# The most dangerous wavelength for direct optical cross-talk

An avalanche in one cell of an avalanche-diode array or silicon photomultiplier is treated here as a point source of photons. A photon that flies in a straight line into the active layer of another cell and is absorbed there can start a second avalanche. This is **direct optical cross-talk**. We define the **most dangerous wavelength** as the one at which a single emitted photon has the largest probability of being absorbed in the active layer of the other cells.

At each **Predict**, write down your answer before you read on.

## Premises and conventions

1. **Geometry.** The active regions of all cells lie in one plane layer of thickness $w$ and unlimited lateral extent.
2. **Source.** The emitter is a point inside the layer, at a depth $d$ below its upper face, with $0\le d\le w$. It emits isotropically.
3. **Propagation.** Photons travel in straight lines without scattering. The layer is homogeneous, with intensity absorption coefficient $a>0$. By the Beer–Lambert law, a photon survives a path of length $s$ with probability $e^{-as}$.
4. **Boundaries.** There are no reflections and no barriers between cells. A photon that leaves the layer does not return.
5. **Target.** The other cells fill the part of the layer that lies beyond a lateral distance $r$ from the emitter.

We use cylindrical coordinates centred on the emitter. The lateral distance is $\rho$, the coordinate $z$ points downward along the normal to the layer, and the distance from the emitter is $s=\sqrt{\rho^2+z^2}$. The target is the region

$$\rho>r,\qquad -d\le z\le w-d .$$

The quantity sought is $F(a)$, the probability that an emitted photon is absorbed in the target. All wavelengths $\lambda$ are vacuum wavelengths.

## Step 1. Where the photons are absorbed

**Predict.** What is the probability per unit volume that a photon is absorbed at a point of the layer at distance $s$ from the emitter? In how many places does $a$ appear?

Take a small volume with cross-section $dA$ facing the emitter and length $ds$ along the ray. Three probabilities multiply:

- The photon starts toward $dA$ with probability $dA/(4\pi s^2)$, by isotropy.
- It survives the flight with probability $e^{-as}$. The straight line between two points of a plane layer stays inside the layer, so the same $a$ applies along the whole path.
- Having arrived, it is absorbed within $ds$ with probability $a\,ds$.

Dividing the product by the volume $dA\,ds$ gives the absorption density

$$n(s)=\frac{a\,e^{-as}}{4\pi s^2}. \tag{1}$$

As a check, let the medium fill all space. Then $\int_0^\infty n\,4\pi s^2\,ds=\int_0^\infty a e^{-as}\,ds=1$, so each photon is counted once.

The coefficient $a$ appears twice, with opposite effects. A larger $a$ makes absorption more likely once the photon has arrived, and it makes arrival less likely.

## Step 2. Adding up the target

The volume element is $2\pi\rho\,d\rho\,dz$. Integrating (1) over the target gives

$$F=\frac a2\int_{-d}^{w-d}dz\int_r^\infty \frac{e^{-a\sqrt{\rho^2+z^2}}}{\rho^2+z^2}\,\rho\,d\rho . \tag{2}$$

**Predict.** Which change of variable removes the square root from the inner integral?

At fixed $z$, the relation $s^2=\rho^2+z^2$ gives $\rho\,d\rho=s\,ds$. The lower limit becomes $s_r(z)=\sqrt{r^2+z^2}$, and the inner integral becomes $\int_{s_r}^\infty e^{-as}\,ds/s$. The further substitution $t=as$ turns it into the exponential integral, whose definition and derivative are

$$E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt,\qquad E_1'(x)=-\frac{e^{-x}}{x}\qquad (x>0). \tag{3}$$

The inner integral is therefore $E_1(as_r)$, and

$$F(a)=\frac a2\int_{-d}^{w-d}E_1\!\left(a\sqrt{r^2+z^2}\right)dz . \tag{4}$$

Equation (4) follows from the five premises for a layer of any thickness.

## Step 3. The thin layer

**Predict.** Suppose that $w$ is small compared with $r$. What becomes of (4), and does the depth of the emitter still matter?

Inside the layer $|z|\le w$. The thin-layer approximation replaces $\sqrt{r^2+z^2}$ by $r$; Step 7 bounds the error of this replacement. The integrand then no longer depends on $z$, the integral supplies a factor $w$, and $d$ drops out. We call the result $F_0$:

$$F_0(a)=\frac{aw}{2}\,E_1(ar). \tag{5}$$

To read (5), write it as a sum over rings of radius $\rho$:

$$F_0=\int_r^\infty \frac{w}{2\rho}\;a\,e^{-a\rho}\,d\rho . \tag{6}$$

The factor $a e^{-a\rho}d\rho$ is the probability that a flight through the absorbing medium ends between $\rho$ and $\rho+d\rho$. The factor $w/(2\rho)$ is the share of directions that are still inside the layer at that distance: a band of height $w$ on a sphere of radius $\rho$ has area $2\pi\rho w$, out of a total of $4\pi\rho^2$.

Now introduce the dimensionless absorption coefficient $x=ar$. Equation (5) becomes

$$F_0=\frac{w}{2r}\,f(x),\qquad f(x)=x\,E_1(x). \tag{7}$$

At fixed $r$ and $w$, maximising $F_0$ over $a$ is the same as maximising $f$ over $x$. The thickness scales the height of the curve and has no influence on the position of its maximum.

## Step 4. The two extremes

**Predict.** Weakly absorbed photons travel far, and the target is unlimited. Does $F_0$ keep growing as $a\to0$? What happens as $a\to\infty$?

Take large $x$ first. In (3) we have $1/t<1/x$ for $t>x$, so $E_1(x)<e^{-x}/x$. Hence

$$0<f(x)<e^{-x},$$

and $f\to0$ as $x\to\infty$. Strongly absorbed photons are stopped before they reach the radius $r$.

For $x<1$, split the integral (3) at $t=1$. Between $x$ and $1$ the exponential lies between $e^{-1}$ and $1$, and $\int_x^1dt/t=\ln(1/x)$. The remaining part, $E_1(1)$, is positive and smaller than $e^{-1}$ by the bound just found. Therefore

$$e^{-1}\ln\frac1x<E_1(x)<\ln\frac1x+e^{-1}. \tag{8}$$

So $E_1$ diverges logarithmically as $x\to0$, while $f=xE_1\to0$ because $x\ln(1/x)\to0$. Weakly absorbed photons leave through the faces of the layer before they are absorbed.

The function $f$ is continuous and positive, and it tends to zero at both ends. It therefore has a maximum at a finite positive $x$.

## Step 5. The maximum

**Predict.** Differentiate $f$ with the help of (3). Is the maximum at $x=1$, where the absorption length $1/a$ equals $r$?

The product rule gives

$$D(x)\equiv f'(x)=E_1(x)+x\left(-\frac{e^{-x}}{x}\right)=E_1(x)-e^{-x}. \tag{9}$$

The maximum $x_*$ thus satisfies

$$E_1(x_*)=e^{-x_*}. \tag{10}$$

To count the solutions of (10), differentiate once more:

$$D'(x)=-\frac{e^{-x}}{x}+e^{-x}=\frac{x-1}{x}\,e^{-x}.$$

On $0<x<1$ the function $D$ decreases strictly, and by (8) it starts from $+\infty$. For $x\ge1$ the bound $E_1(x)<e^{-x}/x\le e^{-x}$ shows that $D$ is negative. So $D$ has a single zero, which lies below $1$. It is positive to the left of that zero and negative to the right. Thus $f$ rises to one maximum and then falls.

Solving (10) numerically gives $x_*$ = 0.435. The most dangerous absorption coefficient is

$$a_*=\frac{x_*}{r}, \tag{11}$$

which corresponds to an absorption length of 2.30 times $r$.

For the height of the peak, insert (10) into (7):

$$F_{0,\max}=\frac{x_*e^{-x_*}}{2}\,\frac{w}{r}. \tag{12}$$

The coefficient of $w/r$ is 0.141.

Since $f$ is monotonic on each side of the peak, it takes half its peak value at two points. Solving $f(x)=f(x_*)/2$ gives $x_-$ = 0.0623 and $x_+$ = 1.58. The half-height band spans a factor of 25.3 in absorption coefficient.

## Step 6. Why the best absorption length exceeds the radius

**Predict.** Which $a$ delivers the most photons to one narrow ring of radius $\rho$? What does this imply for the whole target?

By (6), the ring receives an amount proportional to $ae^{-a\rho}$. The derivative with respect to $a$ is $(1-a\rho)e^{-a\rho}$, so this ring is best served by $a=1/\rho$. The guess $a=1/r$ is thus right for the innermost ring. Every other ring lies farther out and gains when $a$ is lowered from that value, so the maximum of the sum lies at a smaller $a$.

To make this quantitative, define the mean lateral distance of the photons absorbed in the target, using the weight in (6):

$$\langle\rho\rangle=\frac{\int_r^\infty e^{-a\rho}\,d\rho}{\int_r^\infty e^{-a\rho}\,d\rho/\rho}=\frac{e^{-x}}{a\,E_1(x)} .$$

Dividing (9) by $E_1(x)$ then gives

$$\frac{d\ln F_0}{d\ln a}=1-\frac{e^{-x}}{E_1(x)}=1-a\langle\rho\rangle . \tag{13}$$

Condition (10) therefore says that **the absorption length equals the mean distance at which the target absorbs the photons**. That mean exceeds $r$, because the whole target lies beyond $r$.

## Step 7. The error of the thin-layer formula

**Predict.** Does $F_0$ overestimate or underestimate $F$? Is the relative error of first or of second order in $w/r$?

Write the integrand of (4) as $g(v)=E_1(a\sqrt{r^2+v})$ with $v=z^2$. By (3) and the chain rule,

$$g'(v)=-\frac{e^{-a\sqrt{r^2+v}}}{2(r^2+v)} .$$

This slope is negative, and its magnitude is largest at $v=0$, where it equals $e^{-x}/(2r^2)$. Hence

$$E_1(x)-\frac{z^2e^{-x}}{2r^2}\le g(z^2)\le E_1(x). \tag{14}$$

The mean of $z^2$ across the layer is

$$\overline{z^2}=\frac1w\int_{-d}^{w-d}z^2\,dz=\frac{w^2}{12}+\left(d-\frac w2\right)^2 .$$

It ranges from $w^2/12$ for an emitter in the mid-plane to $w^2/3$ for an emitter on a face. Integrate (14) across the layer, multiply by $a/2$ and compare with (5):

$$0\le\frac{F_0-F}{F_0}\le\frac{\overline{z^2}}{2r^2}\,\frac{e^{-x}}{E_1(x)} . \tag{15}$$

So $F_0$ is an upper bound on $F$, and the error is of second order in $w/r$. At $x_*$ the last factor of (15) equals $1$ by (10). For a mid-plane emitter the relative error there is at most $w^2/(24r^2)$.

For other values of $x$, shift the integration variable in (3) to obtain

$$e^xE_1(x)=\int_0^\infty\frac{e^{-t}}{x+t}\,dt .$$

This is the mean of the convex function $1/(x+t)$ over a distribution whose mean $t$ is $1$. By Jensen's inequality it is at least $1/(x+1)$. The relative error is therefore at most $(1+ar)\,w^2/(6r^2)$ at any emitter depth. The thin-layer formula holds under premises 1 to 5 when this quantity is small compared with $1$.

**Predict.** In which direction does a finite thickness move the maximum?

Differentiate (4) under the integral sign and use (9):

$$\frac{dF}{da}=\frac12\int_{-d}^{w-d}D\big(a\,s_r(z)\big)\,dz . \tag{16}$$

The distance $s_r$ lies between $r$ and $s_m=\sqrt{r^2+z_m^2}$, where $z_m$ is the larger of $d$ and $w-d$. If $a<x_*/s_m$, every argument of $D$ is below $x_*$, and $F$ rises. If $a>x_*/r$, every argument is above $x_*$, and $F$ falls. The maximum of (4), at $a=a_w$, therefore obeys

$$\frac{x_*}{s_m}\le a_w\le\frac{x_*}{r}. \tag{17}$$

A finite thickness moves the maximum toward weaker absorption, by no more than the factor $r/s_m$.

## Step 8. From absorption coefficient to wavelength

Add the premise that, over the wavelengths considered, $a(\lambda)$ is continuous, decreases strictly with $\lambda$ and passes through the value $x_*/r$.

**Predict.** Does the change of variable from $a$ to $\lambda$ bring in a factor $da/d\lambda$ that displaces the maximum?

It does not. The quantity $F_0$ is a probability for one photon of given wavelength. It is not a density per unit of $a$, so the function of wavelength is simply $F_0(a(\lambda))$. This is largest where $a(\lambda)=a_*$. The most dangerous wavelength $\lambda_*$ of a thin layer is the single solution of

$$\boxed{\,a(\lambda_*)\,r=x_*,\qquad E_1(x_*)=e^{-x_*}\,} \tag{18}$$

A larger $r$ lowers $a_*$ and so lengthens $\lambda_*$, and by (12) it lowers the peak as $1/r$. A thicker active layer raises the peak in proportion to $w$ and leaves $\lambda_*$ unchanged.

**Predict.** Can the cross-talk be bounded without knowing the emission spectrum?

Let an avalanche emit on average $N$ photons, with a spectral probability density $p(\lambda)$ normalised to $1$. Let each photon absorbed in the target trigger an avalanche with a fixed probability $P_t$. The mean number of triggering photons is

$$\mu=NP_t\int p(\lambda)\,F\big(a(\lambda)\big)\,d\lambda .$$

By (15) and (12), $F\le F_0\le F_{0,\max}$ at each wavelength. Since $p$ integrates to $1$,

$$\mu\le NP_t\,\frac{x_*e^{-x_*}}{2}\,\frac wr . \tag{19}$$

The probability that a non-negative integer count is at least $1$ cannot exceed its mean. So (19) also bounds the probability that an avalanche causes direct cross-talk, whatever the spectrum.

## Step 9. Numerical illustration

Take a near-infrared-enhanced array described by $r$ = 20 µm and $w$ = 5 µm, with the emitter assumed to lie in the mid-plane. For the absorber take a model semiconductor with an assumed quadratic absorption edge,

$$a=B\,(E-E_g)^2\quad\text{for } E=\frac{hc}{\lambda}>E_g ,$$

where $E$ is the photon energy, $h$ is Planck's constant and $c$ is the speed of light. The assumed parameters are a gap $E_g$ = 1.1 eV and a coefficient $B$ = 4000 cm⁻¹ eV⁻². The wavelengths below belong to this model. The absorption coefficients and probabilities in the table follow from the geometry, independently of the absorption law.

**Predict.** Use (11) and (12) to estimate the most dangerous absorption length and the peak probability.

Equation (11) gives $a_*$ = 217 cm⁻¹, an absorption length of 46.0 µm. Equation (12) gives $F_{0,\max}$ = 3.52 %. Setting $a=x/r$ in the absorption law and solving for the wavelength gives

$$\lambda(x)=\frac{hc}{E_g+\sqrt{x/(Br)}} .$$

At $x_*$ the photon energy is 1.33 eV and the wavelength is $\lambda_*$ = 930 nm. The table compares the peak with the two half-height points and with the guess $ar=1$. Its last column comes from numerical integration of (4).

| Point | $x=ar$ | $a$ (cm⁻¹) | $\lambda$ (nm) | $F_0$ (%) | $F$ (%) |
|---|---|---|---|---|---|
| Half height, strong absorption | 1.58 | 789 | 803 | 1.76 | 1.75 |
| Absorption length equal to $r$ | 1 | 500 | 853 | 2.74 | 2.73 |
| Peak | 0.435 | 217 | 930 | 3.52 | 3.51 |
| Half height, weak absorption | 0.0623 | 31.1 | 1043 | 1.76 | 1.76 |

At $x_*$ the relative error $(F_0-F)/F_0$ is 0.259 %, within the bound of 0.260 % set by (15). Setting (16) to zero gives $a_wr$ = 0.4337, which lies between the limits 0.4315 and 0.4348 from (17). The finite thickness thus lengthens the most dangerous wavelength by 0.21 nm.

With an assumed $N$ = 10 photons per avalanche and an assumed trigger probability $P_t$ = 0.5, equation (19) limits the probability of direct cross-talk to 17.6 % per avalanche for any emission spectrum.

In this model array a photon is most dangerous at 930 nm, where the thin-layer probability of absorption in another cell is 3.52 %. That probability stays above half its peak value from 803 nm to 1043 nm.

Compared with this array at $r$ = 20 µm, one with half the radius has a peak twice as high at a shorter wavelength, and one with twice the radius has a peak half as high at a longer wavelength. The figure shows the thin-layer probability $F_0$ against $\lambda$ for the three radii, with the same thickness $w$ = 5 µm and the same model absorber. The most dangerous wavelength moves from 867 nm at $r$ = 10 µm to 980 nm at $r$ = 40 µm, and all three curves fall toward zero at the absorption edge, 1127 nm.

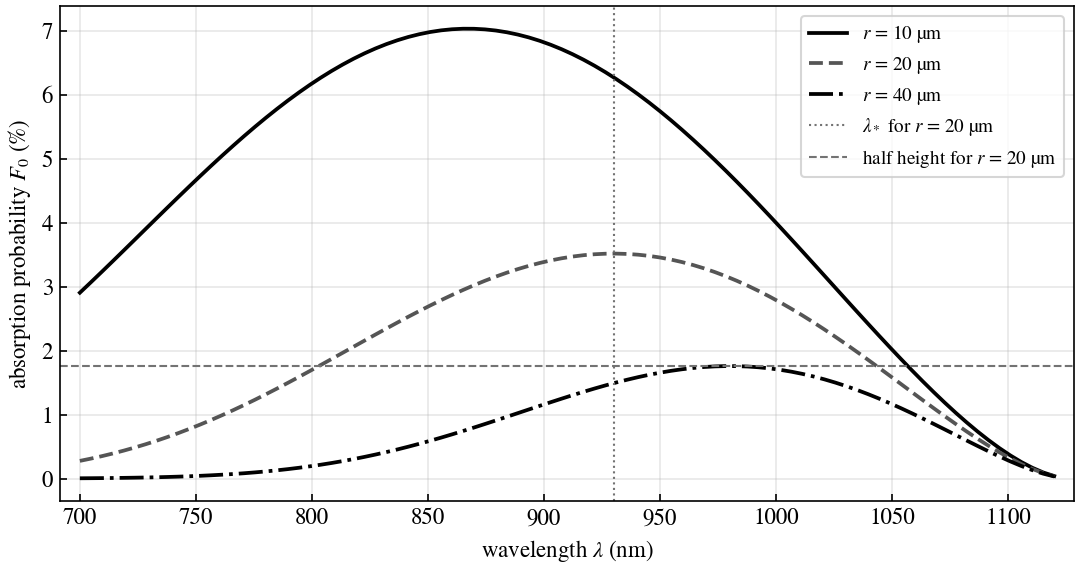

